\section*{Positivity threshold of Crank--Nicolson diffusion}

\subsection*{1. Premises and result}

A dopant concentration $u(x,t)$ obeys $\partial_t u = D\,\partial_x^2 u$ with constant $D>0$. The grid is infinite and uniform, $x_j=jh$ with $j\in\mathbb{Z}$, and the time step is $\Delta t>0$. Write $u_j$ for the values before a step, $u'_j$ for those after it, and
\begin{equation}
r=\frac{D\,\Delta t}{h^2}>0 .
\end{equation}
The Crank--Nicolson step averages the second difference over the old and new time levels:
\begin{equation}
u'_j-u_j=\frac r2\left(u'_{j-1}-2u'_j+u'_{j+1}\right)+\frac r2\left(u_{j-1}-2u_j+u_{j+1}\right).
\label{cn}
\end{equation}
Data are bounded sequences, and $u'$ is required to be bounded. Arithmetic is exact.

\textbf{Theorem.} (i) A spike $u_j=\delta_{j0}$ has, after one step, the value
\begin{equation}
K_0=\frac{2}{\sqrt{1+2r}}-1
\end{equation}
at its own node. (ii) Every nonnegative bounded sequence stays nonnegative under every number of steps if and only if $r\le 3/2$.

\subsection*{2. Reduction to one inverse}

Define the operator $A$ by
\begin{equation}
(Av)_j=(1+r)v_j-\frac r2\left(v_{j-1}+v_{j+1}\right).
\end{equation}
Collecting new values on the left of \eqref{cn} gives $Au'=Bu$ with
\begin{equation}
(Bu)_j=(1-r)u_j+\frac r2\left(u_{j-1}+u_{j+1}\right).
\end{equation}
Adding the two definitions shows $A+B=2I$. Hence $Au'=2u-Au$, or
\begin{equation}
A(u'+u)=2u .
\label{red}
\end{equation}
One step therefore requires the inverse of $A$ and nothing else.

\subsection*{3. The inverse of $A$}

Away from the source, try $v_j=\rho^{j}$ in $Av=0$:
\begin{equation}
\frac r2\rho^2-(1+r)\rho+\frac r2=0 .
\label{char}
\end{equation}
The product of the roots is 1. Put $s=\sqrt{1+2r}>1$, so that $r=(s^2-1)/2$ and $(1+r)^2-r^2=s^2$. The smaller root is
\begin{equation}
\rho=\frac{1+r-s}{r}=\frac{(s-1)^2/2}{(s^2-1)/2}=\frac{s-1}{s+1},\qquad 0<\rho<1 .
\label{rho}
\end{equation}

\emph{Uniqueness.} Every solution of $Av=0$ on $\mathbb{Z}$ is $c_1\rho^{j}+c_2\rho^{-j}$. Boundedness as $j\to-\infty$ forces $c_1=0$, and boundedness as $j\to+\infty$ forces $c_2=0$. So $Av=f$ has at most one bounded solution.

\emph{Green function.} Set $G_j=G_0\,\rho^{|j|}$. For $j\neq0$, $(AG)_j=0$ by \eqref{char}. At $j=0$,
\begin{equation}
(AG)_0=G_0\left(1+r-r\rho\right)=G_0\,s ,
\end{equation}
where \eqref{rho} was used in the form $r\rho=1+r-s$. The choice $G_0=1/s$ gives $(AG)_j=\delta_{j0}$:
\begin{equation}
G_j=\frac{\rho^{|j|}}{s}>0 .
\end{equation}

\emph{Existence.} $G$ is summable. For bounded $f$ the sum $v_j=\sum_k G_{j-k}f_k$ converges absolutely and is bounded. Applying $A$ term by term gives $Av=f$.

\subsection*{4. The one-step kernel}

By \eqref{red} and uniqueness, $u'_j+u_j=2\sum_k G_{j-k}u_k$. Thus
\begin{equation}
u'_j=\sum_k K_{j-k}u_k,\qquad K_j=\frac{2\rho^{|j|}}{s}-\delta_{j0}.
\label{kernel}
\end{equation}
For $u_j=\delta_{j0}$ the new values are $u'_j=K_j$. At $j=0$ this is $2/s-1$, which proves (i).

\subsection*{5. Proof of the threshold}

For $j\ne0$, $K_j=2\rho^{|j|}/s>0$ at every $r>0$. The sign of $K_0$ decides:
\begin{equation}
K_0\ge0\iff s\le2\iff 1+2r\le4\iff r\le\frac32 .
\end{equation}

\emph{Sufficiency.} If $r\le3/2$, all $K_j\ge0$. Then \eqref{kernel} is a sum of nonnegative terms whenever $u\ge0$, so $u'\ge0$. Since $u'$ is again bounded, induction extends this to every number of steps.

\emph{Necessity.} If $r>3/2$, the spike is nonnegative and bounded, but its value after one step is $K_0<0$ at its own node. This proves (ii).

Two consequences follow.

\begin{itemize}
\item For every $u\ge0$, dropping the nonnegative terms $k\neq j$ in \eqref{kernel} leaves $u'_j\ge K_0u_j$. The spike attains equality at its node, so it is a worst case. Since $s$ is finite, $K_0>-1$.
\item The entries of $B$ are nonnegative if and only if $r\le1$. Together with $G>0$ this makes $r\le1$ sufficient for positivity. It is not necessary: for $1<r\le3/2$ the matrix $B$ has a negative diagonal, yet the product $A^{-1}B$ has no negative entry.
\end{itemize}

\subsection*{6. Dose and width do not reveal the sign}

From \eqref{rho}, $1+\rho=2s/(s+1)$ and $1-\rho=2/(s+1)$. The geometric sums over $\mathbb{Z}$ are
\begin{equation}
\sum_j\rho^{|j|}=\frac{1+\rho}{1-\rho}=s,\qquad
\sum_j j^2\rho^{|j|}=\frac{2\rho(1+\rho)}{(1-\rho)^3}=\frac{s(s^2-1)}{2}.
\end{equation}
Therefore
\begin{equation}
\sum_jK_j=2-1=1,\qquad \sum_j j^2K_j=s^2-1=2r .
\end{equation}
The first moment of $K$ vanishes by symmetry. In a convolution of sequences with unit sum and zero first moment, the second moments add, because $(k+l)^2=k^2+2kl+l^2$ and the cross term sums to zero. After $n$ steps the spike has unit sum and second moment $2nr$, in length units $2nrh^2=2Dt$ with $t=n\Delta t$.

For the differential equation with a decaying profile of unit dose, two integrations by parts give
\begin{equation}
\frac{d}{dt}\int x^2u\,dx=D\int x^2\,\partial_x^2u\,dx=2D ,
\end{equation}
the same growth. Dose and second moment thus agree with the differential equation for every $r$, including those with $K_0<0$.

\subsection*{7. A stricter condition: no dip at the spike}

At $r=3/2$ one has $s=2$, $\rho=1/3$, $K_0=0$ and $K_{\pm1}=1/3$: the profile is nonnegative, but its original node is empty. Since $K_j$ decreases with $|j|$ for $|j|\ge1$, the profile after one step falls away from the node without a dip if and only if $K_0\ge K_1$:
\begin{equation}
\frac2s-1\ge\frac{2\rho}{s}\iff 2(1-\rho)\ge s\iff\frac{4}{s+1}\ge s\iff s^2+s\le4 .
\end{equation}
At equality $s=(\sqrt{17}-1)/2$ and $s^2=4-s$, so $r=(s^2-1)/2=(3-s)/2$. As $r$ increases with $s$, the condition is
\begin{equation}
r\le r_{\mathrm u}=\frac{7-\sqrt{17}}{4},
\end{equation}
that is, $r_{\mathrm u}=$ 0.719.

The property then persists over all steps. A symmetric, summable, nonnegative sequence $w$ that does not increase with $|j|$ is a nonnegative combination of centred boxes,
\begin{equation}
w_j=\sum_{m\ge0}(w_m-w_{m+1})\,b^{(m)}_j,\qquad b^{(m)}_j=1\ \text{for}\ |j|\le m,\ \text{else}\ 0 .
\end{equation}
The convolution of $b^{(m)}$ and $b^{(l)}$ counts the overlap of two centred intervals shifted by $j$. It equals $\min\{2m+1,\,2l+1,\,\max(0,\,m+l+1-|j|)\}$, which does not increase with $|j|$. Hence convolution preserves the property, and a spike keeps it after every step if and only if $r\le r_{\mathrm u}$.

The one-step comparison $K_0\ge K_1$ is shown by plotting both kernel values against $r$ for a unit spike. The curves cross at $r_{\mathrm u}$, beyond which the original node lies below its neighbours. Its value nevertheless stays positive up to $r=3/2$, where it passes through zero and becomes negative.

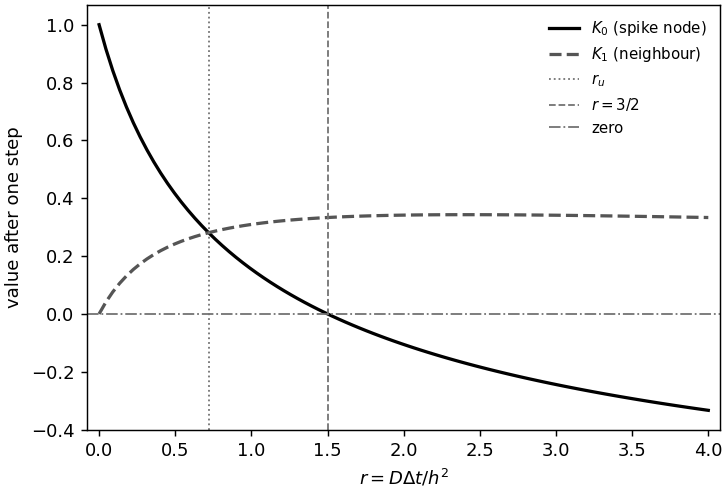

\subsection*{8. Several steps}

Let $\hat w(\theta)=\sum_jw_je^{ij\theta}$ for summable $w$. The relation $(AG)_j=\delta_{j0}$ becomes $(1+r-r\cos\theta)\,\hat G=1$. With $1-\cos\theta=2\sin^2(\theta/2)$ and $K_j=2G_j-\delta_{j0}$,
\begin{equation}
g(\theta)=\hat K(\theta)=\frac{1-2r\sin^2(\theta/2)}{1+2r\sin^2(\theta/2)} .
\end{equation}
Convolution multiplies transforms, and $g$ is even. The spike after $n$ steps is therefore
\begin{equation}
K^{(n)}_j=\frac1\pi\int_0^\pi g(\theta)^n\cos(j\theta)\,d\theta .
\label{multi}
\end{equation}

\subsection*{9. Illustration: silicon delta doping in GaAs}

A silicon sheet of 0.05~nm$^{-2}$ sits on one node of a grid with $h=$ 1~nm. The anneal lasts 40~s at 850~$^\circ$C. The model takes an assumed constant diffusivity $D=$ 0.1~nm$^2$/s at this temperature, so the numbers below are the model's. The initial node concentration is the sheet density divided by $h$, 0.0500~nm$^{-3}$.

The largest step that preserves all nonnegative data is
\begin{equation}
\Delta t_{\max}=\frac{3h^2}{2D},
\end{equation}
here 15~s. Taking the whole anneal in one step gives $r=$ 4, above the threshold. The concentration at the doped node becomes $-0.0167$~nm$^{-3}$, a negative value.

With equal steps, $r\le3/2$ requires at least 3 steps, each with $r=$ 1.33. The condition $r\le r_{\mathrm u}$ requires at least 6 steps, each with $r=$ 0.667. Equations \eqref{kernel} and \eqref{multi} give the final profiles, as fractions of the initial node concentration:

\begin{center}
\begin{tabular}{crrr}
\hline
$|j|$ & steps: 1 & steps: 3 & steps: 6 \\
\hline
0 & $-0.333$ & $0.114$ & $0.143$ \\
1 & $0.333$ & $0.155$ & $0.134$ \\
2 & $0.167$ & $0.0997$ & $0.110$ \\
3 & $0.0833$ & $0.0826$ & $0.0797$ \\
\hline
\end{tabular}
\end{center}

The second profile is nonnegative but still has a dip at the doped node; the third falls away from that node. All three carry the same dose and the same root-mean-square width $\sqrt{2Dt}=$ 2.83~nm, as Section 6 requires. The sign of the node value separates the first profile from the other two, for which $r\le3/2$ guarantees that no value is negative.